Dear colleague,

The resolved shear stress that carries one edge dislocation past another on a parallel plane is inversely proportional to the distance between the planes. If that distance shrinks as the inverse square root of the dislocation density, the flow stress grows as the square root of the density. I derive both statements below and then apply them to stage I hardening, that is, to a crystal in which a single slip system is active.

\section*{Premises and conventions}

The crystal is infinite, linearly elastic and isotropic, with shear modulus $\mu>0$ and Poisson ratio $\nu$, where $-1<\nu<1/2$. Strains are small, and the dislocation core is left out of the elastic region. Dislocations glide without lattice friction, at a velocity equal to a positive mobility times the glide force per length.

The unit vector $\vec\xi$ gives the direction of the line. The Burgers vector is the increase of the displacement $\vec u$ around a circuit that is right-handed about $\vec\xi$:
\begin{equation}
\vec b=\oint d\vec u .
\label{burgers}
\end{equation}
Tensile stress is positive, and $\sigma\vec n$ is the force per area which the material on the side towards $\vec n$ exerts on the material behind it.

\section*{The force on a line}

Let $S$ be a cut surface bounded by the dislocation, with its normal $\vec n$ related to $\vec\xi$ by the right-hand rule. Call the side towards which $\vec n$ points the plus side. A right-handed circuit about the line starts on the plus side of $S$, runs around the line and ends on the minus side. Equation (\ref{burgers}) therefore fixes the jump:
\begin{equation}
\vec u_- -\vec u_+=\vec b .
\label{jump}
\end{equation}

Let $\sigma$ be the stress due to the applied loads and to all other dislocations. Move a line element of length $dl$ by $\delta\vec r$. The cut surface then grows by the vector area
\begin{equation}
\vec n\,dA=(\delta\vec r\times\vec\xi\,)\,dl .
\label{area}
\end{equation}
To make this change, cut the new area, hold its faces with the tractions that acted across it, displace the faces by the jump (\ref{jump}), and join them again. The minus face has outward normal $\vec n$ and carries $\sigma\vec n$; the plus face carries $-\sigma\vec n$. The work that $\sigma$ does on the two faces is
\begin{equation}
\delta E=(\sigma\vec n)\cdot(\vec u_- -\vec u_+)\,dA
=(\sigma\vec b\,)\cdot(\delta\vec r\times\vec\xi\,)\,dl ,
\label{work}
\end{equation}
where the last form uses the symmetry of $\sigma$. This work enters $E$, the elastic energy plus the potential energy of the loads. By linear superposition, the work done by the dislocation's own field is a separate term. For a straight line in an infinite crystal that term gives no force, since the self-energy does not depend on the position of the line.

The force per length $\vec f$ is defined by $\vec f\cdot\delta\vec r\,dl=-\delta E$. A cyclic permutation of the triple product in (\ref{work}) gives
\begin{equation}
-(\sigma\vec b\,)\cdot(\delta\vec r\times\vec\xi\,)
=\delta\vec r\cdot\left[(\sigma\vec b\,)\times\vec\xi\,\right].
\end{equation}
Since $\delta\vec r$ is arbitrary, the Peach--Koehler force is
\begin{equation}
\vec f=(\sigma\vec b\,)\times\vec\xi .
\label{pk}
\end{equation}
For displacements out of the glide plane, this expression counts mechanical work and leaves out the chemical work of adding or removing atoms. The steps below use its glide component, for which no atoms are added or removed.

Take $\vec\xi=\hat z$ and $\vec b=b\hat x$, with $b>0$. Then $\sigma\vec b=b(\sigma_{xx},\sigma_{xy},\sigma_{xz})$, and the glide component of (\ref{pk}) is
\begin{equation}
f_x=b\,\sigma_{xy}.
\label{glide}
\end{equation}

\section*{The stress of a straight edge dislocation}

Place this edge dislocation at the origin. Let $r^2=x^2+y^2$, and let $\theta$ be the polar angle. Consider the plane-strain displacement
\begin{equation}
u_x=B\left[2(1-\nu)\theta+\frac{xy}{r^2}\right],\qquad
B=\frac{b}{4\pi(1-\nu)},
\label{ux}
\end{equation}
\begin{equation}
u_y=-B\left[(1-2\nu)\ln r+\frac{x^2-y^2}{2r^2}\right],\qquad u_z=0 .
\label{uy}
\end{equation}
In one right-handed circuit $\theta$ grows by $2\pi$ and every other term returns to its value. The circuit therefore gives $\Delta u_x=4\pi(1-\nu)B=b$ and $\Delta u_y=0$, as (\ref{burgers}) requires.

The two derivatives needed for the shear stress are
\begin{equation}
\frac{\partial u_x}{\partial y}=B\left[\frac{2(1-\nu)x}{r^2}+\frac{x(x^2-y^2)}{r^4}\right],
\end{equation}
\begin{equation}
\frac{\partial u_y}{\partial x}=-B\left[\frac{(1-2\nu)x}{r^2}+\frac{2xy^2}{r^4}\right].
\end{equation}
Their sum is $B\,[x(x^2+y^2)+x^3-3xy^2]/r^4=2Bx(x^2-y^2)/r^4$. Hooke's law, $\sigma_{xy}=\mu(\partial_yu_x+\partial_xu_y)$, then gives
\begin{equation}
\sigma_{xy}=D\,\frac{x(x^2-y^2)}{(x^2+y^2)^2},\qquad
D=2\mu B=\frac{\mu b}{2\pi(1-\nu)} .
\label{sxy}
\end{equation}

For the normal stresses, the remaining derivatives are
\begin{equation}
\frac{\partial u_x}{\partial x}=B\left[-\frac{2(1-\nu)y}{r^2}+\frac{y(y^2-x^2)}{r^4}\right],
\end{equation}
\begin{equation}
\frac{\partial u_y}{\partial y}=B\left[-\frac{(1-2\nu)y}{r^2}+\frac{2x^2y}{r^4}\right].
\end{equation}
They add up to the dilatation $-2B(1-2\nu)y/r^2$. With Lam\'e's first constant $\lambda=2\mu\nu/(1-2\nu)$, Hooke's law gives
\begin{equation}
\sigma_{xx}=-D\,\frac{y(3x^2+y^2)}{r^4},\qquad
\sigma_{yy}=D\,\frac{y(x^2-y^2)}{r^4}.
\label{normal}
\end{equation}

Equilibrium follows from the function $\chi=-Dy\ln r$. Differentiation shows that
\begin{equation}
\sigma_{xx}=\frac{\partial^2\chi}{\partial y^2},\qquad
\sigma_{yy}=\frac{\partial^2\chi}{\partial x^2},\qquad
\sigma_{xy}=-\frac{\partial^2\chi}{\partial x\,\partial y},
\end{equation}
so that $\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=0$ and $\partial_x\sigma_{xy}+\partial_y\sigma_{yy}=0$ away from the line. On a circle of radius $r$ the traction on the enclosed material has the components
\begin{equation}
t_x=-\frac{D\sin2\theta}{r},\qquad t_y=\frac{D\cos2\theta}{r}.
\end{equation}
Both integrate to zero around the circle, so the line carries no net body force.

The solution is also unique in the class required here. Outside the core the problem contains no length other than $b$, which enters linearly, so I require displacement gradients that scale as $1/r$. Suppose that two solutions have the same Burgers vector and no line force. Their difference is single-valued and has the form $\vec u=\vec c\ln r+\vec g(\theta)$ with constant $\vec c$, and its traction is $\vec T(\theta)/r$ with $\int_0^{2\pi}\vec T\,d\theta=0$. The elastic energy of the difference between two circles equals half the boundary work on the outer circle minus the same integral on the inner one:
\begin{equation}
\frac12\int_0^{2\pi}\vec T\cdot(\vec c\ln r+\vec g)\,d\theta\,\Bigg|_{r_1}^{r_2}=0 .
\end{equation}
The logarithmic part vanishes because $\vec T$ integrates to zero, and the rest does not depend on $r$. For the stated range of $\mu$ and $\nu$ the energy density is positive for any non-zero strain. The difference therefore has no strain, and (\ref{sxy}) is the required stress.

\section*{Two edges on parallel planes}

Keep the first dislocation at the origin. Put a second one at $(x,h)$, with $h>0$, the same line direction and Burgers vector $sb\hat x$, where $s=1$ for equal signs and $s=-1$ for a dipole. From (\ref{glide}) and (\ref{sxy}), the glide force per length on the second dislocation is
\begin{equation}
f(x)=s\,\frac{\mu b^2}{2\pi(1-\nu)}\,
\frac{x(x^2-h^2)}{(x^2+h^2)^2}.
\label{pair}
\end{equation}
The force on the first dislocation is $-f(x)$, because $\sigma_{xy}$ changes sign when both coordinates do.

At finite $x$ the force vanishes at $x=0$ and $x=\pm h$. Its slopes there are
\begin{equation}
f'(0)=-\frac{sDb}{h^2},\qquad f'(\pm h)=\frac{sDb}{2h^2}.
\end{equation}
An equilibrium is stable against glide where the slope is negative. The stable equilibrium of equal signs is thus one above the other at $x=0$, while that of a dipole is at $x=\pm h$, on a line inclined at 45 degrees to the glide plane.

To find the largest force, set $x=h\cot\varphi$ with $0<\varphi<\pi$. Then $x^2+h^2=h^2/\sin^2\varphi$ and $x^2-h^2=h^2\cos2\varphi/\sin^2\varphi$, so that
\begin{equation}
\frac{x(x^2-h^2)}{(x^2+h^2)^2}
=\frac{\sin\varphi\cos\varphi\cos2\varphi}{h}
=\frac{\sin4\varphi}{4h}.
\label{sine}
\end{equation}
As $x$ runs over the whole glide plane, $4\varphi$ runs through two full periods. The force therefore reaches both extremes, $\pm Db/(4h)$, twice each. The extremes lie at $|x|=(\sqrt2-1)h$ and $|x|=(\sqrt2+1)h$.

\section*{The passing stress}

Apply a uniform resolved shear stress $\tau>0$ to the dipole, $s=-1$. By (\ref{glide}), the second dislocation feels $-b\tau+f$ and the first feels $b\tau-f$. If both have mobility $M$, their relative coordinate obeys
\begin{equation}
\dot x=2M\,[f(x)-b\tau].
\label{motion}
\end{equation}
If the first dislocation is held fixed, the factor 2 is replaced by 1. In both cases the second dislocation travels from large positive to large negative $x$ if and only if the bracket stays negative for every $x$, that is, if $b\tau$ exceeds the maximum of $f$. By (\ref{sine}), the threshold is
\begin{equation}
\tau_{\rm p}=\frac{D}{4h}=\frac{\mu b}{8\pi(1-\nu)h}.
\label{pass}
\end{equation}
The barriers are at $x=(\sqrt2-1)h$ and $x=-(\sqrt2+1)h$. They have equal height, so the stress that overcomes the first also brings the pair to the threshold of separation at the second.

For equal signs the same threshold holds if the first dislocation is held fixed, since $f$ then has the same extremes. If both are free and equally mobile, the applied stress pushes them equally and drops out of their relative motion.

\section*{From one pair to a density}

Now take a finite set of parallel edges with signs $s_i$, half of them positive, on distinct glide planes at heights $y_i$. They occupy a cross-section of area $A$, and $\rho$ is their number divided by $A$. Write $G(x,y)=x(x^2-y^2)/(x^2+y^2)^2$. The dislocations are at rest when, for each $i$,
\begin{equation}
\tau+D\sum_{j\ne i}s_j\,G(x_i-x_j,\,y_i-y_j)=0 .
\label{array}
\end{equation}

The additional premise is similitude: when the density changes, the plane heights keep their pattern and change in scale, $y_i=\eta_i/\sqrt\rho$, with fixed numbers $\eta_i$ and fixed signs. Write also $x_i=q_i/\sqrt\rho$. Since $G$ is homogeneous of degree $-1$, equation (\ref{array}) becomes
\begin{equation}
\frac{\tau}{D\sqrt\rho}=-\sum_{j\ne i}s_j\,G(q_i-q_j,\,\eta_i-\eta_j).
\label{scaled}
\end{equation}
The density has gone from the right-hand side. Suppose that the pattern has a state of rest at zero stress, and let $c$ be the upper limit of the values of $\tau/(D\sqrt\rho)$ for which (\ref{scaled}) has a solution. This limit is finite, because by (\ref{sine}) each term is at most $1/(4|\eta_i-\eta_j|)$ in magnitude. Above the stress $cD\sqrt\rho$ no state of rest exists, so the flow stress is
\begin{equation}
\tau=\alpha\mu b\sqrt\rho,\qquad \alpha=\frac{c}{2\pi(1-\nu)} .
\label{taylor}
\end{equation}
This is Taylor scaling. The coefficient $\alpha$ depends on the pattern and on $\nu$, and not on the density.

The pair supplies a value for the coefficient. Let one dipole spacing control flow, with the other dislocations left out of the force balance, and let
\begin{equation}
h=\frac{\kappa}{\sqrt\rho}
\label{spacing}
\end{equation}
with a fixed number $\kappa$. Then (\ref{pass}) gives $c=1/(4\kappa)$ and
\begin{equation}
\alpha=\frac{1}{8\pi(1-\nu)\kappa}.
\label{alpha}
\end{equation}

\section*{Hardening in stage I}

To connect density with shear, let each dislocation glide a fixed distance $\Lambda$, stop, and remain in the crystal. A dislocation that crosses the full width $w$ of a block of height $H$ shears the block by $b/H$. One that covers the distance $\Lambda$ contributes the fraction $\Lambda/w$ of this, which is $b\Lambda/(wH)$. With $d\rho$ newly stored dislocations per area, the shear increment is $d\gamma=b\Lambda\,d\rho$. Integration from density $\rho_0$ at $\gamma=0$ gives
\begin{equation}
\rho=\rho_0+\frac{\gamma}{b\Lambda}.
\label{storage}
\end{equation}
Inserting this in (\ref{taylor}) and squaring gives
\begin{equation}
\tau^2=\tau_0^2+\frac{\alpha^2\mu^2b}{\Lambda}\,\gamma,\qquad
\tau_0=\alpha\mu b\sqrt{\rho_0}.
\label{curve}
\end{equation}
If you plot the squared flow stress against shear, the model gives a straight line with slope $\alpha^2\mu^2b/\Lambda$. The hardening rate itself is
\begin{equation}
\frac{d\tau}{d\gamma}=\frac{\alpha\mu}{2\Lambda\sqrt\rho},
\label{rate}
\end{equation}
which falls as dislocations accumulate.

\section*{A numerical illustration}

Consider a single crystal of a model wiring metal in stage I. Its assumed parameters are $\mu=$ 45 GPa, $\nu=$ 0.35, $b=$ 0.25 nm, $\kappa=$ 1 and $\Lambda=$ 0.01 cm. The initial density is given as 10⁸ cm$^{-2}$, and the crystal is sheared to $\gamma=$ 0.05.

Equation (\ref{alpha}) gives $\alpha=$ 0.0612. At the start, (\ref{spacing}) gives a plane spacing of 1000 nm, and (\ref{pass}) gives a flow stress of 0.689 MPa. After the shear, (\ref{storage}) gives a density of 3.00 × 10⁸ cm$^{-2}$. The spacing has shrunk to 577 nm, and the flow stress has risen to 1.19 MPa.

The mean hardening rate over this interval is 10.1 MPa per unit shear, or 2.24 × 10⁻⁴ of the shear modulus. By (\ref{rate}), the local rate falls from 13.8 MPa to 7.95 MPa. These values belong to the model crystal: they follow from the assumed parameters, from similitude and from a fixed glide distance.

Compared with a straight line that keeps the initial hardening rate, the flow stress of the model crystal falls further and further behind as the shear grows. Both are plotted against $\gamma$ for an initial density of 10⁸ cm$^{-2}$ and a glide distance $\Lambda=$ 0.01 cm, with $\mu$, $\nu$, $b$ and $\kappa$ held at the values above. At $\gamma=$ 0.05 the line reaches 1.38 MPa, while the flow stress is 1.19 MPa.

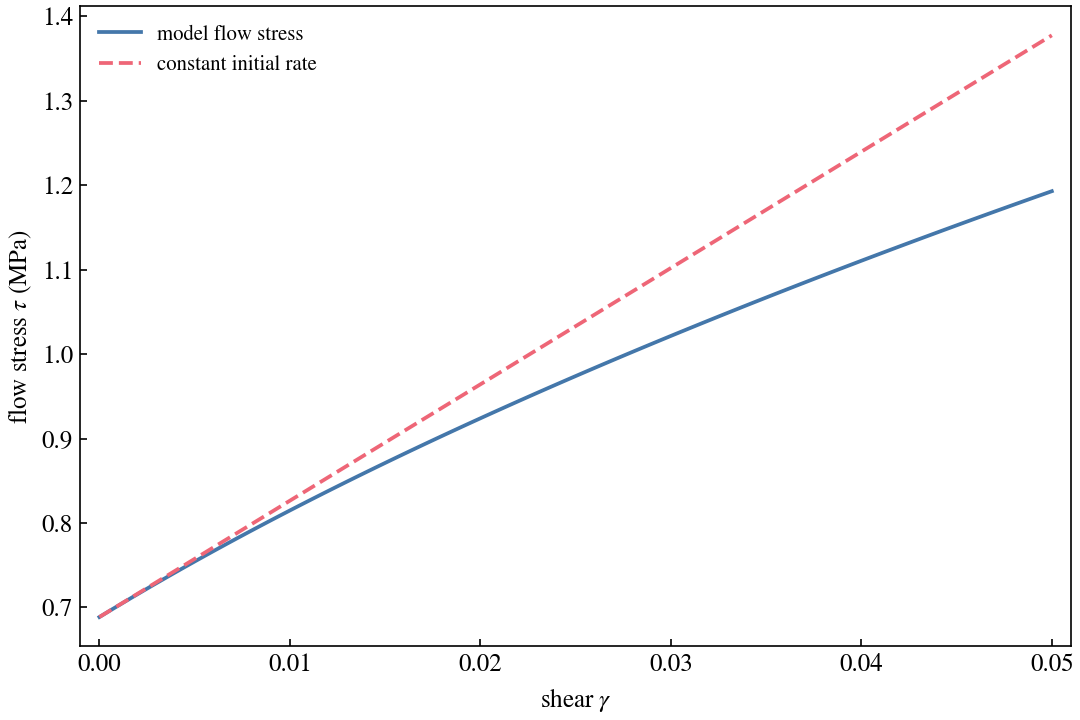

